\section*{Question: What do the lattice strains in and around a copper via determine?}

A long copper via of radius $a=5\,\mu\mathrm{m}$ runs along the sixfold axis of a hexagonal SiC substrate. I have diffraction readings at $T=293$ K from a cross-section deep below the surface. They are made up for the exercise and rounded as data would be. Each is an elastic strain, referred to the stress-free lattice of its own solid at that temperature and given in parts per million (ppm).

In the SiC I have the half difference of hoop and radial strain, $s=(\varepsilon_\theta-\varepsilon_r)/2$, at five distances $r$ from the axis, each with standard deviation $\Delta_s=20$ ppm:

\begin{center}
\begin{tabular}{lccccc}
\hline
$r_i$ ($\mu$m) & $6.0$ & $7.5$ & $10.0$ & $12.5$ & $15.0$ \\
$s_i$ (ppm) & $-630$ & $-380$ & $-240$ & $-120$ & $-110$ \\
\hline
\end{tabular}
\end{center}

In the copper I have the strain transverse to the axis, $y_t=580$ ppm, and the strain along it, $y_z=1540$ ppm, each with standard deviation $\Delta_c=50$ ppm. The seven errors are independent and Gaussian, with zero mean.

I want the pressure at the interface, but the Lam\'e formula for it contains the misfit strain and the stiffness of the substrate, and I know neither. Can all three be inferred from these readings, and how do the errors carry through? If the misfit is thermal, at what temperature would the via be free of stress?

\section*{Answer}

The readings determine two strains: the misfit, and the hoop strain at the wall of the via. Together with the elastic constants of the copper, these give the pressure and one shear modulus of the substrate.

\subsection*{1. The forward problem}

Take the fill (f) and the matrix (m) to be homogeneous, linearly elastic and perfectly bonded, with small strains. The via is infinitely long, and the matrix is unbounded and unstressed far from it. Tension is positive, and the interface pressure is $p=-\sigma_r(a)$. The misfit $e$ is the uniform linear strain by which the free fill would exceed the free hole in every direction. Displacements and total strains are counted from the stress-free state of the matrix at the temperature $T$.

Cross-sections of the long bonded body stay plane, so the total axial strain has one value throughout. The distant matrix is unstrained, which makes this value zero. With a radial displacement $u(r)$, the remaining strains are $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$.

The fill is taken as isotropic, with bulk modulus $B$ and shear modulus $G_f$:
\begin{equation}
\sigma_{ij}=\left(B-\tfrac{2}{3}G_f\right)\varepsilon_{ll}\,\delta_{ij}+2G_f\,\varepsilon_{ij}-3Be\,\delta_{ij}.
\label{eq:fill}
\end{equation}
A hexagonal crystal is elastically isotropic in the plane normal to its sixfold axis. For $\varepsilon_z=0$ the matrix, with stiffnesses $c_{ij}$, therefore obeys
\begin{equation}
\sigma_r=c_{11}\varepsilon_r+c_{12}\varepsilon_\theta,\qquad
\sigma_\theta=c_{12}\varepsilon_r+c_{11}\varepsilon_\theta,\qquad
\sigma_z=c_{13}(\varepsilon_r+\varepsilon_\theta).
\label{eq:matrix}
\end{equation}
Its shear modulus in that plane is $G_m=(c_{11}-c_{12})/2$.

In either solid the equilibrium condition $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$ becomes $u''+u'/r-u/r^2=0$, with the solutions $r$ and $1/r$. The displacement must be finite on the axis, continuous at the wall, and free of strain at infinity. Hence
\begin{equation}
u=Ar\quad(r\le a),\qquad u=\frac{Aa^2}{r}\quad(r\ge a),
\label{eq:u}
\end{equation}
where $A=u(a)/a$ is the hoop strain at the wall. In the matrix $\varepsilon_\theta=-\varepsilon_r=Aa^2/r^2$, and \eqref{eq:matrix} gives the Lam\'e field
\begin{equation}
\sigma_r=-p\,\frac{a^2}{r^2},\qquad \sigma_\theta=+p\,\frac{a^2}{r^2},\qquad \sigma_z=0,\qquad p=2G_mA.
\label{eq:lame}
\end{equation}
In the fill $\varepsilon_r=\varepsilon_\theta=A$, and \eqref{eq:fill} gives the uniform stresses
\begin{equation}
\sigma_r=\sigma_\theta=2Ak-3Be=-p,\qquad \sigma_z=-p-2G_fA,
\label{eq:inside}
\end{equation}
with $k=B+G_f/3$. The radial stress is continuous at the wall, so the two expressions for $p$ are equal:
\begin{equation}
A=\frac{3Be}{2(k+G_m)},\qquad p=\frac{3BG_m\,e}{k+G_m}.
\label{eq:forward}
\end{equation}
In terms of Young's modulus and Poisson's ratio, $3B/(2k)=1+\nu_f$ and $1/(2k)=(1+\nu_f)(1-2\nu_f)/E_f$. For an isotropic matrix $1/(2G_m)=(1+\nu_m)/E_m$, and the pressure takes the form
\begin{equation}
p=\frac{(1+\nu_f)\,e}{(1+\nu_f)(1-2\nu_f)/E_f+(1+\nu_m)/E_m}.
\label{eq:pEnu}
\end{equation}

\subsection*{2. What the readings can determine}

The elastic strain is the total strain in the matrix, and the total strain minus $e$ in the fill. With $x_i=a^2/r_i^2$ the model for your seven readings is
\begin{equation}
s_i=Ax_i,\qquad y_t=A-e,\qquad y_z=-e.
\label{eq:model}
\end{equation}

The SiC readings depend on the single parameter $A$. By \eqref{eq:forward}, any $G_m$ fits them equally well if it is paired with $e=2(k+G_m)A/(3B)$, so further readings in the matrix cannot fix the pressure. The copper readings supply $e$, after which \eqref{eq:inside} and \eqref{eq:forward} invert to
\begin{equation}
p=3Be-2Ak,\qquad G_m=\frac{3}{2}\frac{Be}{A}-k.
\label{eq:inverse}
\end{equation}
The matrix enters \eqref{eq:forward} through $G_m$ alone. The readings therefore cannot separate $c_{11}$ from $c_{12}$, or $E_m$ from $\nu_m$ in \eqref{eq:pEnu}.

The scale of stress in \eqref{eq:inverse} comes from the fill. For copper I use the compiled room-temperature values $c^f_{11}=168.3$ GPa, $c^f_{12}=121.2$ GPa and $c^f_{44}=75.7$ GPa (Blaschke), and I model the fill as an aggregate of fine, randomly oriented grains. Hydrostatic stress strains all cubic grains alike, so
\begin{equation}
B=\tfrac{1}{3}(c^f_{11}+2c^f_{12})=136.9\ \mathrm{GPa}.
\end{equation}
With $c'=(c^f_{11}-c^f_{12})/2$, the shear modulus of such an aggregate lies between the Reuss and Voigt bounds
\begin{equation}
G_R=\frac{5}{2/c'+3/c^f_{44}}=40.1\ \mathrm{GPa},\qquad
G_V=\frac{2c'+3c^f_{44}}{5}=54.8\ \mathrm{GPa}.
\end{equation}
I assume their mean, $G_f=47.5$ GPa, which gives $k=152.7$ GPa.

\subsection*{3. The fit}

For independent Gaussian errors the most likely parameters minimise $\chi^2$, the sum of squared residuals, each divided by its variance. Replace the two copper readings by their difference and their mean,
\begin{equation}
A_f=y_t-y_z,\qquad \bar y=\tfrac{1}{2}(y_t+y_z).
\end{equation}
By \eqref{eq:model} their expected values are $A$ and $A/2-e$, and their variances are $2\Delta_c^2$ and $\Delta_y^2=\Delta_c^2/2$. Their covariance is $(\Delta_c^2-\Delta_c^2)/2=0$, so they are independent. In these variables
\begin{equation}
\chi^2=\sum_i\frac{(s_i-Ax_i)^2}{\Delta_s^2}+\frac{(A_f-A)^2}{2\Delta_c^2}+\frac{(\bar y-A/2+e)^2}{\Delta_y^2}.
\label{eq:chi}
\end{equation}

For any $A$, the last term vanishes at $e=A/2-\bar y$. Setting the derivative of the other two terms to zero gives a weighted mean of one estimate from each solid:
\begin{equation}
A=\frac{W_mA_m+W_fA_f}{W_m+W_f},\qquad e=\frac{A}{2}-\bar y,
\label{eq:fit}
\end{equation}
where
\begin{equation}
A_m=\frac{\sum_ix_is_i}{\sum_ix_i^2},\qquad W_m=\frac{\sum_ix_i^2}{\Delta_s^2},\qquad W_f=\frac{1}{2\Delta_c^2}.
\end{equation}
From here on $A$ and $e$ denote these fitted values, and $\Delta$ or $\pm$ denotes one standard deviation. The variances of $A_m$ and $A_f$ are $1/W_m$ and $1/W_f$. Since $A$ is built from the $s_i$ and $A_f$, it is independent of $\bar y$, and
\begin{equation}
\Delta_A^2=\frac{1}{W_m+W_f},\qquad \Delta_e^2=\frac{\Delta_A^2}{4}+\Delta_y^2,\qquad \operatorname{cov}(A,e)=\frac{\Delta_A^2}{2}.
\label{eq:cov}
\end{equation}

Your readings give $A_m=(-894\pm23)$ ppm from the SiC and $A_f=(-960\pm71)$ ppm from the copper. The two differ by $0.88$ times the standard deviation of their difference. This agreement tests the continuity of displacement in \eqref{eq:u} without using any elastic constant. With $\bar y=(1060\pm35)$ ppm, the fit is
\begin{equation}
A=(-900\pm22)\ \mathrm{ppm},\qquad e=(-1510\pm37)\ \mathrm{ppm}.
\end{equation}
The minimum is $\chi^2=4.0$, below the expected value of 5 for seven readings and two parameters. The misfit is negative, so the free copper would be smaller than its hole.

The interface pressure $p$ is plotted against a trial modulus $G_m$, once from \eqref{eq:lame} with the fitted wall strain $A=-900$ ppm and once from \eqref{eq:forward} with the fitted misfit $e=-1510$ ppm, at fixed $B=136.9$ GPa and $k=152.7$ GPa. Either strain alone allows any point on its own curve and leaves the pressure open. Apart from the origin the curves meet only at $G_m=192$ GPa and $p=-345$ MPa, so the two strains together fix both.

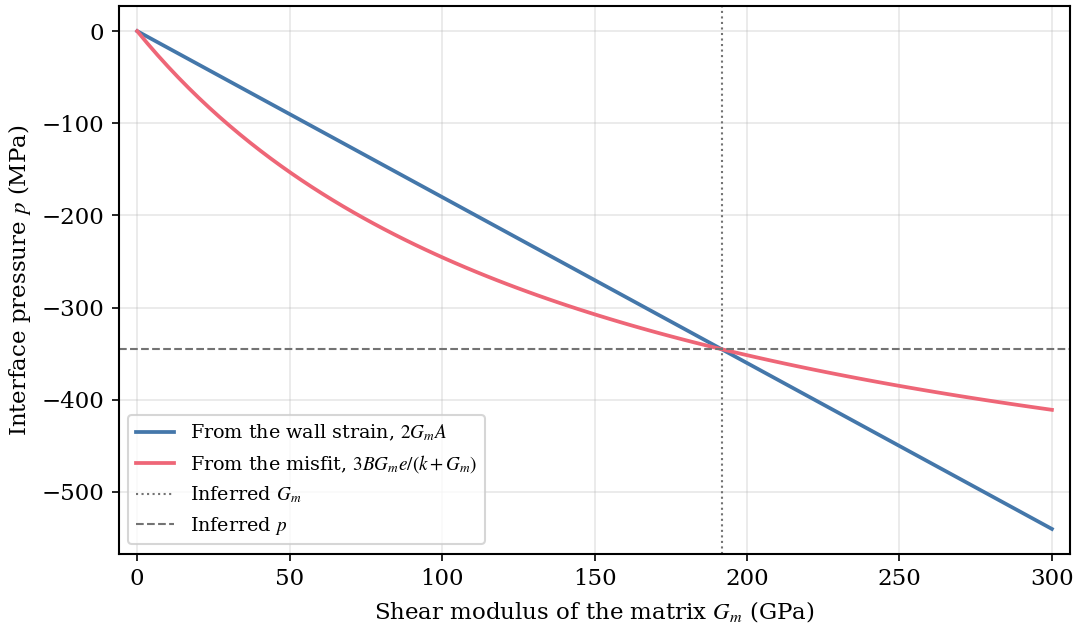

\subsection*{4. Pressure, modulus and their random errors}

The errors of $A$ and $e$ are correlated, whereas those of $A$ and $\bar y$ are independent. Substituting $e=A/2-\bar y$ into \eqref{eq:inverse} expresses both results through the independent pair:
\begin{equation}
p=-2HA-3B\bar y,\qquad G_m=-H-\frac{3}{2}\frac{B\bar y}{A},
\label{eq:indep}
\end{equation}
with $H=B/4+G_f/3=50.1$ GPa. The pressure is linear in $A$ and $\bar y$, so the variances add:
\begin{equation}
\Delta_p^2=4(H\Delta_A)^2+9(B\Delta_y)^2.
\label{eq:dp}
\end{equation}
The sum $G_m+H$ is proportional to the ratio $\bar y/A$. To first order in the errors, the relative variances of numerator and denominator add:
\begin{equation}
\Delta_G=(G_m+H)\sqrt{\frac{\Delta_A^2}{A^2}+\frac{\Delta_y^2}{\bar y^2}}.
\label{eq:dG}
\end{equation}
For the made-up readings and the model fill, the results are
\begin{equation}
p=(-345\pm15)\ \mathrm{MPa},\qquad G_m=(192\pm10)\ \mathrm{GPa}.
\end{equation}

The pressure is negative, so the interface is in tension. By \eqref{eq:lame}, the SiC at the wall carries a radial tension of $345$ MPa and a hoop compression of the same size, both falling as $a^2/r^2$. By \eqref{eq:inside}, the copper carries that tension in both transverse directions and an axial tension of $431$ MPa.

The mean copper strain $\bar y$ contributes $98$ percent of the variance in \eqref{eq:dp} and $66$ percent of the variance given by \eqref{eq:dG}. Error-free SiC readings would make $\Delta_A$ zero, but at the same fitted values they would leave $\Delta_p=14.5$ MPa and $\Delta_G=8.1$ GPa.

If you compute the pressure from $p=2G_mA$, its error must include the covariance of the two factors. To first order, \eqref{eq:indep} gives $\operatorname{cov}(G_m,A)=-(G_m+H)\Delta_A^2/A$, and
\begin{equation}
\Delta_p^2=4A^2\Delta_G^2+4G_m^2\Delta_A^2+8AG_m\operatorname{cov}(G_m,A)
\end{equation}
then reduces to \eqref{eq:dp}. Dropping the last term would overstate the error, giving $19.7$ MPa instead of $14.7$ MPa.

\subsection*{5. Systematic errors}

Let $\delta$ denote the change in an inferred value when an input to the analysis is changed.

\textbf{Reference lattice spacings.} To first order, an error in a stress-free spacing adds the same offset to the normal strains referred to it. In the SiC the offset cancels in the half difference $s$. In the copper an offset $b$ cancels in $A_f$ but shifts $\bar y$ by $b$. Thus $A$ is unchanged, and
\begin{equation}
\delta e=-b,\qquad \delta p=-3Bb,\qquad \delta G_m=-\frac{3}{2}\frac{Bb}{A}.
\end{equation}
The shift of $e$ absorbs the offset in the last term of \eqref{eq:chi}. The minimum of $\chi^2$ stays the same, so a good fit is no evidence that the reference spacing is right.

\textbf{Via radius.} Using $a(1+\eta)$ in place of $a$, at fixed $r_i$, multiplies $W_mA_m$ by $(1+\eta)^2$ and $W_m$ by $(1+\eta)^4$, and leaves $\bar y$ unchanged. Differentiating \eqref{eq:fit} at $\eta=0$ gives
\begin{equation}
\delta A=4\eta\left(\frac{A_m}{2}-A\right)W_m\Delta_A^2.
\end{equation}
To first order, \eqref{eq:fit} and \eqref{eq:indep} then give
\begin{equation}
\delta e=\frac{\delta A}{2},\qquad \delta p=-2(H\,\delta A),\qquad \delta G_m=-(G_m+H)\frac{\delta A}{A}.
\end{equation}

\textbf{Shear modulus of the fill.} The fit of $A$ and $e$ contains no elastic constant. A change $\delta G_f$ acts through $k$ in \eqref{eq:inverse}:
\begin{equation}
\delta e=0,\qquad \delta p=-\tfrac{2}{3}A\,\delta G_f,\qquad \delta G_m=-\tfrac{1}{3}\,\delta G_f.
\end{equation}

For the table I assume $b=100$ ppm and $\eta=2$ percent, and I move $G_f$ to its Voigt bound, so that $\delta G_f=7.3$ GPa.

\begin{center}
\begin{tabular}{lccc}
\hline
Source & $e$ (ppm) & $p$ (MPa) & $G_m$ (GPa) \\
\hline
Random error, one standard deviation & $37$ & $14.7$ & $9.9$ \\
Shift from the copper reference & $-100$ & $-41.1$ & $22.8$ \\
Shift from the via radius & $16$ & $-3.3$ & $8.8$ \\
Shift from the shear modulus of the fill & $0$ & $4.4$ & $-2.4$ \\
\hline
\end{tabular}
\end{center}

With these assumptions the copper reference gives the entry of largest magnitude in each column. To keep its effect on the pressure below the random error, you need the stress-free spacing of the copper to a relative accuracy better than $\Delta_p/(3B)=36$ ppm.

\subsection*{6. The stress-free temperature}

Suppose that the misfit is purely thermal, that the expansion coefficients are constant, and that both solids stayed elastic since the via was free of stress at $T_0$. Then
\begin{equation}
e=(\alpha_f-\alpha_m)(T-T_0),\qquad T_0=T-\frac{e}{\alpha_f-\alpha_m}.
\end{equation}
For copper I take the compiled value $\alpha_f=16.5$ ppm/K (Kaye and Laby Online, NPL). For the matrix I assume an isotropic coefficient $\alpha_m=4$ ppm/K. The random error of $T_0$ is $\Delta_e/(\alpha_f-\alpha_m)$, and the model gives
\begin{equation}
T_0=(414\pm3)\ \mathrm{K}.
\end{equation}
The copper offset $b$ raises this value by $b/(\alpha_f-\alpha_m)=8.0$ K. An assumed change $\delta\alpha_m=0.5$ ppm/K raises it, to first order, by $(T_0-T)\,\delta\alpha_m/(\alpha_f-\alpha_m)=4.8$ K. Readings at one temperature fix the product $(\alpha_f-\alpha_m)(T-T_0)$ and leave its factors open. Under the same premises, readings at a second temperature would give the slope $de/dT=\alpha_f-\alpha_m$, and with it both $\alpha_m$ and $T_0$.